Emission from a GaN electron trap with a capture barrier: limits and scaling

1. Premises and the emission rate

• A level E_t at depth ΔE = E_c − E_t exchanges electrons with a parabolic, spin-degenerate conduction band of edge E_c and mass m. It exchanges no holes.
• Traps are dilute and independent. The electrons, of density n, are non-degenerate and share the lattice temperature T.
• g is the degeneracy of the filled trap divided by that of the empty trap.
• The capture coefficient is c_n = σv_th, with v_th the mean speed and σ = σ₀ exp(−E_b/kT). E_b is the capture barrier.
• c_n and the emission rate e_n do not depend on n, so a relation between them found in equilibrium also holds in a depletion layer.
• m, g, σ₀, E_b and ΔE are constant, and the field is zero. Sections 7 to 9 add a drifting level, a second capture channel and a field.

The filled fraction f obeys

df/dt = c_n n(1 − f) − e_n f.  (1)

In equilibrium at Fermi level E_F, df/dt = 0, f/(1 − f) = g exp[(E_F − E_t)/kT] and n = N_c exp[−(E_c − E_F)/kT]. The Fermi level cancels from e_n = c_n n(1 − f)/f:

e_n = (c_n N_c/g) exp(−ΔE/kT) = (σ₀v_th N_c/g) exp[−(ΔE + E_b)/kT].  (2)

With v_th = (8kT/πm)^(1/2) and the effective density of states N_c = 2(mkT/2πħ²)^(3/2), the product is v_th N_c = γT², where γ = 2mk²/(π²ħ³). Hence

e_n = AT² exp(−E_A/kT),  A = σ₀γ/g,  E_A = ΔE + E_b.  (3)

2. The Arrhenius energy

Take logarithms of quantities in fixed units, and define

E_app = k d ln(T²/e_n)/d(1/T).  (4)

By (3), ln(T²/e_n) = −ln A + E_A/kT. The plot against 1/T is straight, with slope (ΔE + E_b)/k. So E_app = E_A, the level depth plus the capture barrier. For known m the intercept gives σ₀/g, which differs from the cross-section at temperature T by the factor exp(E_b/kT)/g.

3. Dimensionless groups and the model

The seven quantities e_n, kT, h, m, σ₀, ΔE and E_b contain three dimensions, so they form four independent groups. With the thermal wavelength λ = h/(2πmkT)^(1/2), choose

he_n/kT,  s = σ₀/λ²,  a = ΔE/kT,  b = E_b/kT.

Equation (3) becomes

he_n/kT = (8/g) s exp(−x),  x = a + b.  (5)

The rate is linear in s, so s has no crossover. The groups a and b enter through their sum. Moving energy from ΔE to E_b leaves e_n(T) unchanged at every T: emission rates obeying (3) cannot separate the two.

The model stands for n-GaN on sapphire, at a uniform temperature between 250 and 400 K, with a trap signature E_A = 0.6 eV. Assumed parameters: E_b = 0.1 eV, σ₀ = 10⁻¹⁵ cm², g = 2, m = 0.2 electron masses, and n = 10¹⁶ cm⁻³ in the neutral layer at all T. All results below are the model's.

Then ΔE = 0.50 eV, γ = 6.00 × 10²⁰ cm⁻² s⁻¹ K⁻² and A = 3.00 × 10⁵ s⁻¹ K⁻². At 300 K, λ = 9.62 nm and s = 0.00108. The ratio n/N_c is largest at 250 K, where it is 0.0059, as non-degeneracy requires.

The table includes the capture time τ_c = 1/(c_n n) and the ratio r = e_n τ_c.

T (K) | x | b | e_n (s⁻¹) | τ_c (ns) | r
250 | 27.9 | 4.64 | 0.0151 | 472 | 7.11 × 10⁻⁹
300 | 23.2 | 3.87 | 2.25 | 199 | 4.47 × 10⁻⁷
400 | 17.4 | 2.90 | 1320 | 65.5 | 8.67 × 10⁻⁵

4. The total energy x and the rate window

From (3), d ln e_n/d ln T = x + 2. The exponential and the factor T² contribute equally at x = 2, that is at T = E_A/2k = 3480 K.

• x ≪ 2: e_n ≈ AT²(1 − x), a power law with a small correction.
• x ≫ 2: activated emission. A plot of ln(1/e_n), without the T², gives the energy E_A + 2kT = E_A(1 + 2/x). At 300 K this is 0.652 eV.

In transient spectroscopy a pulse fills the traps to a fraction f_p. They then empty at n = 0, so f = f_p exp(−e_n t). Take as signal the difference f(t₁) − f(2t₁):

S = f_p D(u),  D = exp(−u) − exp(−2u),  u = e_n t₁.  (6)

For constant f_p the peak lies at u = ln 2, where e_n equals the rate window e_w = (ln 2)/t₁. By (3) the peak temperature T_p = E_A/(kx) follows from

x² exp(x) = Λ,  Λ = A(E_A/k)²/e_w.

Take the square root and use the principal branch W of the Lambert function, defined by W(z) exp[W(z)] = z:

x = 2W(√Λ/2).  (7)

• Small Λ: expanding x exp(x/2) = √Λ gives x ≈ √Λ − Λ/2.
• Large Λ: with L = ln Λ, iterating x = L − 2 ln x gives x ≈ L − 2 ln L + 4(ln L)/L.

The crossover x = 2 lies at Λ = 4 exp(2). For t₁ = 10 ms, e_w = 69.3 s⁻¹ and Λ = 2.10 × 10¹¹. Equation (7) gives x = 20.07, and the large-Λ form gives 20.05. The peak is at T_p = 347 K.

Differentiating 2 ln T_p − E_A/kT_p = ln(e_w/A) gives the scaling laws

∂ ln T_p/∂ ln E_A = x/(x + 2),  ∂ ln T_p/∂ ln(e_w/A) = 1/(x + 2).

Here they equal 0.909 and 0.0453. A tenfold faster window, or a tenfold smaller σ₀, moves the peak to 387 K.

5. The barrier b and the filling of the trap

• b ≪ 1: σ ≈ σ₀(1 − b), and E_A exceeds the depth by less than kT.
• b ≫ 1: σ ≪ σ₀, and E_A exceeds the depth by many kT.

The crossover b = 1 lies at T = E_b/k = 1160 K. At 300 K, σ = 2.09 × 10⁻¹⁷ cm², and the intercept value σ₀/g is 23.9 times this.

Let the traps be empty at the start of a pulse of length t_p, during which n has its neutral value. With φ = t_p/τ_c, equation (1) integrates to

f_p = {1 − exp[−(1 + r)φ]}/(1 + r).  (8)

• Short pulse: f_p ≈ φ[1 − (1 + r)φ/2].
• Long pulse: f_p approaches 1/(1 + r), with relative deficit exp[−(1 + r)φ].

The crossover is at t_p = τ_c/(1 + r). By (2),

r = (N_c/gn) exp(−a).  (9)

The barrier has cancelled: it slows capture and emission by the same factor and leaves the equilibrium occupation unchanged. Putting E_A for ΔE in (9) would make r too small by exp(b), a factor 47.9 at 300 K.

• r ≪ 1: the saturated filling is about 1 − r.
• r ≫ 1: it is about 1/r − 1/r².

At the crossover r = 1, a^(3/2) exp(a) = M, where M is N_c/gn evaluated at T = ΔE/k. Thus a = (3/2)W(2M^(2/3)/3), which gives T = 909 K.

Capture supplies the second slope needed to split E_A. Since τ_c is proportional to T^(−1/2) exp(b) at constant n,

k d ln(T^(1/2) τ_c)/d(1/T) = E_b.  (10)

The depth ΔE is the difference of (4) and (10). Omitting the factor T^(1/2) gives E_b + kT/2, too large by 12.9 meV at 300 K.

6. The pulse length φ and the peak position

Take r → 0, so that f_p = 1 − exp(−φ). Since d ln φ/d ln T = b + 1/2, incomplete filling weights the hot side of the peak. Setting d ln S/d ln T = 0 in (6) gives

d ln D/d ln u = −η,  η = [φ/(exp φ − 1)] (b + 1/2)/(x + 2).

The left side equals u(2 − exp u)/(exp u − 1). It vanishes at u = ln 2, where its derivative with respect to ln u is −2(ln 2)². To first order in η, the rate at the peak and the shift of the peak are

ln(e_n/e_w) = η/[2(ln 2)²],  δT_p/T_p = η/[2(ln 2)²(x + 2)].  (11)

• φ ≫ 1: η falls as φ exp(−φ), and (7) is recovered.
• φ ≪ 1: η ≈ (1 − φ/2)(b + 1/2)/(x + 2), so the shift saturates.

For φ → 0 and the window of Section 4, η = 0.174 and (11) gives δT_p = 2.8 K. Numerical maximisation of S gives 2.7 K.

7. A drifting level

Equation (2) holds at each temperature, so a depth ΔE(T) may be inserted. Then (4) gives

E_app = ΔE − T dΔE/dT + E_b.  (12)

For a linear drift ΔE = ΔE₀ − κT the plot stays straight, with E_app = ΔE₀ + E_b. The drift goes into the prefactor, which is multiplied by exp(κ/k). The new group is κ/k.

• |κ| ≪ k: the prefactor changes by the fraction κ/k.
• |κ| ≫ k: the intercept value differs from σ₀/g by an exponentially large or small factor.

The crossover is |κ| = k = 0.0862 meV/K. An assumed κ = 0.1 meV/K multiplies the prefactor by 3.19 and puts the depth at 300 K below ΔE₀ by 30 meV.

8. A parallel channel without a barrier

Return to constant ΔE. Add a channel of constant cross-section σ₁ < σ₀, so that σ = σ₁ + σ₀ exp(−b). The first form of (2) still applies. With y = (σ₀/σ₁) exp(−b), the rate is proportional to T²(1 + y) exp(−a). Since dy/d(1/T) = −yE_b/k,

E_app = ΔE + E_b y/(1 + y).  (13)

The barrier is weighted by the fraction of captures that pass over it.

• y ≫ 1 (hot side): E_app ≈ E_A − E_b/y.
• y ≪ 1 (cold side): E_app ≈ ΔE + E_b y.

The crossover y = 1 lies at T = E_b/[k ln(σ₀/σ₁)]. The plot is concave, because dE_app/d(1/T) = −(E_b²/k) y/(1 + y)² is negative.

For an assumed σ₁ = 10⁻¹⁸ cm² the crossover is at 168 K. E_app rises from 0.591 eV at 250 K to 0.598 eV at 400 K.

9. The electric field

Return to one channel and add these premises:

• The empty trap has charge +q, with q the elementary charge, in an isotropic medium of constant permittivity ε.
• A uniform field F leaves σ₀ and E_b unchanged. There is no tunnelling.
• Each direction carries an equal share of the zero-field rate, multiplied by the Boltzmann factor of its barrier lowering. The uphill hemisphere keeps its zero-field share.

At distance ρ and angle θ from the force on the electron, the potential energy is −q²/(4περ) − qFρ cos θ. For cos θ > 0 its maximum along the ray is −ΔU(cos θ)^(1/2), where

ΔU = (q³F/πε)^(1/2)

is the Poole–Frenkel lowering. We require ΔU < ΔE. With the group β = ΔU/kT and μ = cos θ, the rate (3) is multiplied by

Γ = 1/2 + (1/2)∫₀¹ exp(β√μ) dμ = 1/2 + [1 + (β − 1) exp β]/β².  (14)

Since β is proportional to 1/T, (4) gives

E_app = E_A − ΔU Γ′/Γ,  Γ′ = dΓ/dβ = [(β² − 2β + 2) exp β − 2]/β³.  (15)

• β ≪ 1: expanding the integrand gives Γ ≈ 1 + β/3 + β²/8, so E_app ≈ E_A − ΔU(1/3 + 5β/36).
• β ≫ 1: Γ ≈ (β − 1) exp(β)/β², so Γ′/Γ ≈ 1 − 1/β + 1/β² and E_app ≈ E_A − ΔU + kT(1 − 1/β).

The crossover β = 1 lies at

F_c = πε(kT)²/q³,  with β = (F/F_c)^(1/2).

For ε/ε₀ take 10.4, the compiled static value of GaN along c at 300 K (Ioffe Institute). Then F_c = 12.1 kV/cm at 300 K, and at that temperature:

F (kV/cm) | β | ΔU (meV) | Γ | E_app (eV)
1 | 0.288 | 7.44 | 1.11 | 0.597
10 | 0.910 | 23.5 | 1.44 | 0.589
100 | 2.88 | 74.4 | 4.65 | 0.547
400 | 5.76 | 149 | 46.0 | 0.473

The field and the barrier shift the slope in opposite directions. They cancel where βΓ′/Γ = b, which at 300 K is F = 268 kV/cm. There E_app = ΔE although E_b is not zero.

The plot below shows E_app from (15) and its two limiting forms against F at 300 K, for ΔE = 0.50 eV and E_b = 0.1 eV. E_app stays near E_A up to F_c, then falls and passes through ΔE at 268 kV/cm, beyond which the slope underestimates the depth. The small-β form remains close to the full result well past F_c, and the large-β form becomes the better one only above roughly 100 kV/cm.

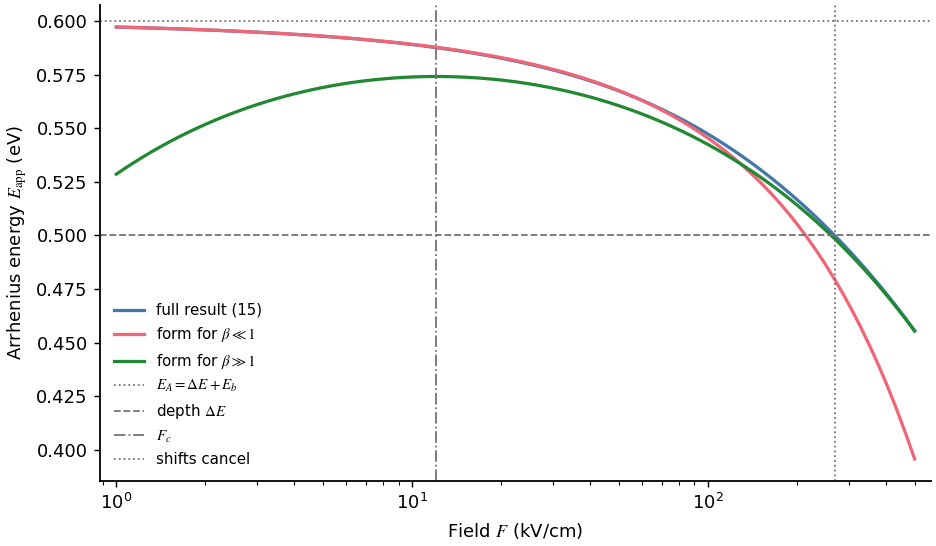

In the depletion approximation, with donor density n and band bending V, the peak field is (2qnV/ε)^(1/2). At that point β scales as (nV)^(1/4)/T. For V = 3 V the peak field is 102 kV/cm, above F_c over the whole temperature range.

10. The regimes together

Condition | Crossover | Model, 250 to 400 K
x = 2 | 3480 K | x > 2, activated emission
b = 1 | 1160 K | b > 1, activated capture
r = 1 | 909 K | r < 1, a long pulse fills the traps
y = 1 | 168 K | y > 1, most captures cross the barrier
(1 + r)φ = 1 | t_p from 472 to 65.5 ns | set by the pulse
β = 1 | F from 8.38 to 21.5 kV/cm | set by bias and position

If Γ multiplies both capture channels, the factors of Sections 7 to 9 multiply in e_n, and their contributions to (4) add:

E_app = ΔE − T dΔE/dT + E_b y/(1 + y) − ΔU Γ′/Γ.  (16)

At 300 K and 100 kV/cm, with constant depth and the σ₁ of Section 8, the barrier adds 95.4 meV to ΔE and the field removes 52.7 meV, giving E_app = 0.543 eV. For constant depth, y → ∞ and β → 0, equation (16) reduces to E_app = ΔE + E_b.